**Electron charge of a fully depleted double-gate body in weak inversion**

**Result to be derived**

A symmetric p-type body of thickness t and acceptor density Na carries, in weak inversion, the electron charge

Q = q ns t F(√A)/√A,  A = q²Na t²/(8εkT).

Here ns is the electron density at either surface and F is the Dawson function,

F(z) = e^(−z²) ∫₀^z e^(y²) dy.

Limits: Q → q ns t for A → 0, and Q/[q ns t/(2·A)] → 1 for A → ∞.

**1. Conventions and premises**

Conventions:

- q > 0 is the elementary charge, k the Boltzmann constant, T the temperature, ε the permittivity of the body (relative value times vacuum permittivity).
- x runs across the body, from −t/2 at one gated surface to +t/2 at the other. The centre is x = 0.
- ψ(x) is the electrostatic potential. ψs is its value at both surfaces, ψ0 its value at the centre.
- Q is the magnitude of the electron charge per unit area of one side face, summed over the whole thickness. Both surface layers are thus counted.

Premises:

- P1. All quantities depend on x alone. Both gates and both dielectrics are equal, so ψ(−x) = ψ(x).
- P2. The acceptors are uniform and fully ionised. The body is fully depleted: hole charge is set to zero.
- P3. Weak inversion: the electron charge is dropped from Poisson's equation. Section 8 bounds the resulting error.
- P4. Electrons obey Boltzmann statistics. Their quasi-Fermi level does not depend on x, the band edge follows −qψ, and the effective density of states is uniform. Size quantisation is left out.
- P5. ε is uniform in the body.

**2. Potential**

With P2 and P3 the charge density is −qNa. Poisson's equation reads

ψ″(x) = qNa/ε.

Integrate once. Symmetry gives ψ′(0) = 0, so

ψ′(x) = qNa x/ε.

Integrate again from the centre:

ψ(x) = ψ0 + qNa x²/(2ε).

At x = t/2:

ψs = ψ0 + qNa t²/(8ε).

Subtract the last two lines:

ψs − ψ(x) = [qNa t²/(8ε)] · [1 − (2x/t)²].

The centre lies below the surface in potential by qNa t²/(8ε). Divided by the thermal voltage kT/q, this drop is

A = q²Na t²/(8εkT).

A is therefore the surface-to-centre band bending in units of kT. It contains neither ψs nor ns.

**3. Electron density**

P4 gives n(x) ∝ exp[qψ(x)/kT] with a prefactor independent of x. Dividing by the surface value removes the prefactor:

n(x) = ns exp{−q[ψs − ψ(x)]/kT}.

Put u = 2x/t and insert the potential:

n = ns exp[−A(1 − u²)].

At the centre, n(0) = ns e^(−A).

**4. Charge integral**

By definition

Q = q ∫ n dx, from x = −t/2 to t/2.

With dx = (t/2) du:

Q = q ns (t/2) ∫₋₁¹ exp[−A(1 − u²)] du.

The integrand is even, so the integral is twice that from 0 to 1:

Q = q ns t g(A),  g(A) = ∫₀¹ exp[−A(1 − u²)] du.

The factor g is the mean of n/ns over the thickness. Equivalently, t g is the thickness of a uniform layer of density ns that holds the same charge.

Take e^(−A) out of the integral and substitute y = √A u, du = dy/√A:

g(A) = (1/√A) e^(−A) ∫₀^√A e^(y²) dy = F(√A)/√A.

Hence

Q = q ns t F(√A)/√A.

This is the stated charge. For A > 0 no approximation has entered after the premises.

**5. Limit of small A**

Expand the exponential in g. The series converges uniformly on 0 ≤ u ≤ 1, so it may be integrated term by term:

g(A) = Σ (−A)^k J_k/k!,  J_k = ∫₀¹ (1 − u²)^k du,  k = 0, 1, 2, …

For k ≥ 1 integrate by parts. The boundary term u(1 − u²)^k vanishes at both ends:

J_k = 2k ∫₀¹ u²(1 − u²)^(k−1) du.

Write u² = 1 − (1 − u²):

J_k = 2k (J_(k−1) − J_k),

J_k = [2k/(2k+1)] J_(k−1).

With J_0 = 1 this gives

J_k = 2^k k!/(2k+1)!!,

where (2k+1)!! = 1·3·5···(2k+1). Therefore

g(A) = Σ (−2·A)^k/(2k+1)!! = 1 − 2·A/3 + 4·A²/15 − …

Thus g → 1 and Q → q ns t as A → 0. The density is then uniform across the body.

Bounds follow from 1 − y ≤ e^(−y) ≤ 1 − y + y²/2 for y ≥ 0. Set y = A(1 − u²) and integrate:

1 − 2·A/3 ≤ g(A) ≤ 1 − 2·A/3 + 4·A²/15.

**6. Limit of large A**

Measure distance from the surface: w = 1 − u, so 1 − u² = 2w − w². Then set s = 2·A·w:

2·A g(A) = ∫₀^(2·A) exp[−s + s²/(4·A)] ds.

On the interval s ≤ 2·A, so s²/(4·A) ≤ s/2. The integrand is therefore at most e^(−s/2), which is integrable on 0 ≤ s < ∞. At fixed s it tends to e^(−s) as A → ∞. Dominated convergence gives

2·A g(A) → ∫₀^∞ e^(−s) ds = 1.

So Q approaches q ns t/(2·A) in ratio.

The first correction follows in the same way. Subtract 1 = ∫₀^(2·A) e^(−s) ds + e^(−2·A):

A(2·A g − 1) = ∫₀^(2·A) A e^(−s) {exp[s²/(4·A)] − 1} ds − A e^(−2·A).

Since e^y − 1 ≤ y e^y for y ≥ 0, the integrand is at most (s²/4)e^(−s/2). Its limit at fixed s is (s²/4)e^(−s). The last term tends to zero. Hence

A(2·A g − 1) → (1/4) ∫₀^∞ s² e^(−s) ds = 1/2,

2·A g(A) = 1 + 1/(2·A) + o(1/A).

Physical reading: the surface field has magnitude Es = qNa t/(2ε). Near a surface the density falls as exp(−qEs·distance/kT), with decay length

kT/(qEs) = 2εkT/(q²Na t) = t/(4·A).

Two such layers carry 2·q ns t/(4·A) = q ns t/(2·A), which is the limit found above.

**7. Dependence on thickness**

Define the Debye length of the doping,

λ = √[εkT/(q²Na)].

Then A = t²/(8λ²), so √A = t/(2√2 λ). Insert this in the denominator of the result:

Q = 2√2 q ns λ F(t/(2√2 λ)).

At fixed Na, T and ns, the charge as a function of thickness is thus the Dawson function itself, scaled on both axes.

Differentiate the definition of F. The derivative of the prefactor gives −2zF, that of the integral gives 1:

F′(z) = 1 − 2zF(z).

Stationary points follow:

- F(0) = 0 and F′(0) = 1, so F rises at first.
- F(z) = z g(z²), and section 6 gives 2zF(z) → 1. Hence F(z) → 0 as z → ∞. F is positive for z > 0, so it has a maximum.
- F″ = −2·F − 2zF′. Where F′ = 0, F″ = −2·F < 0. Every stationary point at z > 0 is a maximum. Two maxima would need a minimum between them, so there is one maximum.

Call its position z*. It solves 2z*F(z*) = 1, with root z* = 0.9241. The corresponding values are

A* = z*² = 0.8540,  t* = 2√2 λ z*.

For t < t*, a thicker body holds more electron charge at given ns. For t > t*, it holds less: the surface field grows with t and narrows both layers.

The same point governs the large-A form. Since 2·A g(A) = 2√A F(√A) = 1 − F′(√A):

- A < A*: F′ > 0, so q ns t/(2·A) exceeds Q.
- A = A*: the two are equal.
- A > A*: q ns t/(2·A) lies below Q.

Agreement between Q and q ns t/(2·A) near A* comes from this crossing. It does not show that A is large.

**8. Bound on the dropped electron charge**

Restore n in Poisson's equation and keep the same ns. Let

φ = q(ψs − ψ)/kT,  δ = ns/Na.

From P4, n = ns e^(−φ). Since dx = (t/2) du and (t/2)² q²Na/(εkT) = 2·A, the equation becomes

d²φ/du² = −2·A(1 + δe^(−φ)),  φ(±1) = 0.

A concave function that vanishes at both ends of an interval is non-negative inside it. Use this three times.

(a) The right-hand side is negative, so φ is concave and φ ≥ 0. Hence 0 < e^(−φ) ≤ 1.

(b) The difference φ − A(1 − u²) has second derivative −2·Aδe^(−φ) ≤ 0 and vanishes at u = ±1. Hence φ ≥ A(1 − u²).

(c) The difference A(1+δ)(1 − u²) − φ has second derivative −2·Aδ(1 − e^(−φ)) ≤ 0 and vanishes at u = ±1. Hence φ ≤ A(1+δ)(1 − u²).

Let Qn be the charge obtained with the electrons restored. Inserting the bounds in Qn = q ns t ∫₀¹ e^(−φ) du gives

q ns t g(A(1+δ)) ≤ Qn ≤ q ns t g(A).

In the lower bound, exp[−Aδ(1 − u²)] ≥ e^(−Aδ), so g(A(1+δ)) ≥ e^(−Aδ) g(A). With Q = q ns t g(A):

0 ≤ 1 − Qn/Q ≤ 1 − e^(−Aδ) ≤ Aδ.

At given ns the Dawson formula overestimates the charge by at most the fraction A ns/Na of itself. The condition A ns/Na ≪ 1 is therefore sufficient for the relative error in Q from P3 to be small at given ns.

**9. Dependence on gate voltage**

Further premises for this section: the gates are equipotential metals at a common voltage V, the charge in the dielectrics and at the interfaces does not change with V, and the electron quasi-Fermi level is held fixed.

By section 2 the field magnitude at each surface is qNa t/(2ε), independent of ψs. Gauss's law then fixes the field throughout each dielectric, and so the voltage across it. Therefore

dψs = dV.

By P4, ns ∝ exp(qψs/kT). A does not depend on V. Hence Q ∝ exp(qV/kT), and the gate voltage per decade of charge is

S = dV/d(log₁₀ Q) = (kT/q) ln 10.

The body doping and thickness enter the prefactor of Q, but not S.

**10. Numerical illustration: silicon fin**

Conditions: t = 10 nm, Na = 10¹⁸ cm⁻³, T = 300 K. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The surface electron density is an assumed model parameter, ns = 10¹⁵ cm⁻³. The fin is treated under P1 to P5.

Step 1, band bending:

- qNa t²/(8ε) = 19.3 mV
- kT/q = 25.9 mV
- A = 0.7478, √A = 0.8648

Step 2, mean density factor. Sum the series of section 5 from k = 0 to 5:

g ≈ 0.62330.

The terms alternate in sign. The ratio of successive magnitudes is 2·A/(2k+3), which is below 1 here and falls with k. The truncation error is therefore below the next term, 8.3 × 10⁻⁵.

Direct evaluation of the Dawson integral gives F(√A) = 0.5391 and

g = F(√A)/√A = 0.6234.

Step 3, charge:

- Q = q ns t g = 9.99 × 10⁻¹¹ C/cm²
- Q/q = 6.23 × 10⁸ electrons per cm²
- centre density n(0) = ns e^(−A) = 4.73 × 10¹⁴ cm⁻³

Step 4, comparison with the limits:

| Expression | Charge in C/cm² | Ratio to Q |
|---|---|---|
| q ns t F(√A)/√A | 9.99 × 10⁻¹¹ | 1 |
| q ns t | 1.60 × 10⁻¹⁰ | 1.60 |
| q ns t/(2·A) | 1.07 × 10⁻¹⁰ | 1.07 |

The large-A form is the closer of the two although A is below 1. Section 7 gives the reason: A lies near the crossing at A* = 0.854. The thickness of greatest charge at this doping and fixed ns is t* = 10.7 nm, so the fin lies on the rising side of the curve.

The Dawson result is compared with its two limiting forms, q ns t and q ns t/(2·A), as the thickness of the silicon body varies at fixed Na = 10¹⁸ cm⁻³, T = 300 K and ns = 10¹⁵ cm⁻³. The charge Q follows q ns t in thin bodies and q ns t/(2·A) in thick ones. Between these regimes it has its maximum at t*, exactly where it crosses the large-A form.

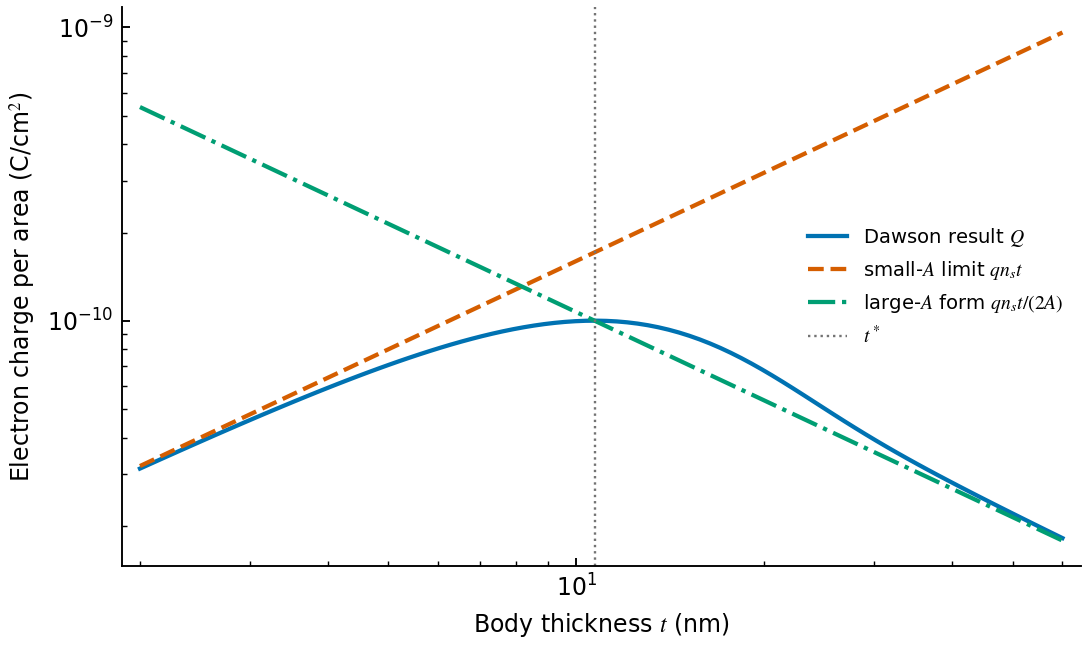

Step 5, bound on the error from P3: A ns/Na = 7.5 × 10⁻⁴. By section 8, restoring the electron charge in Poisson's equation lowers Q by no more than this fraction.

For this model fin the electron charge is Q = 9.99 × 10⁻¹¹ C/cm² per unit side-face area, or 62.3 percent of q ns t.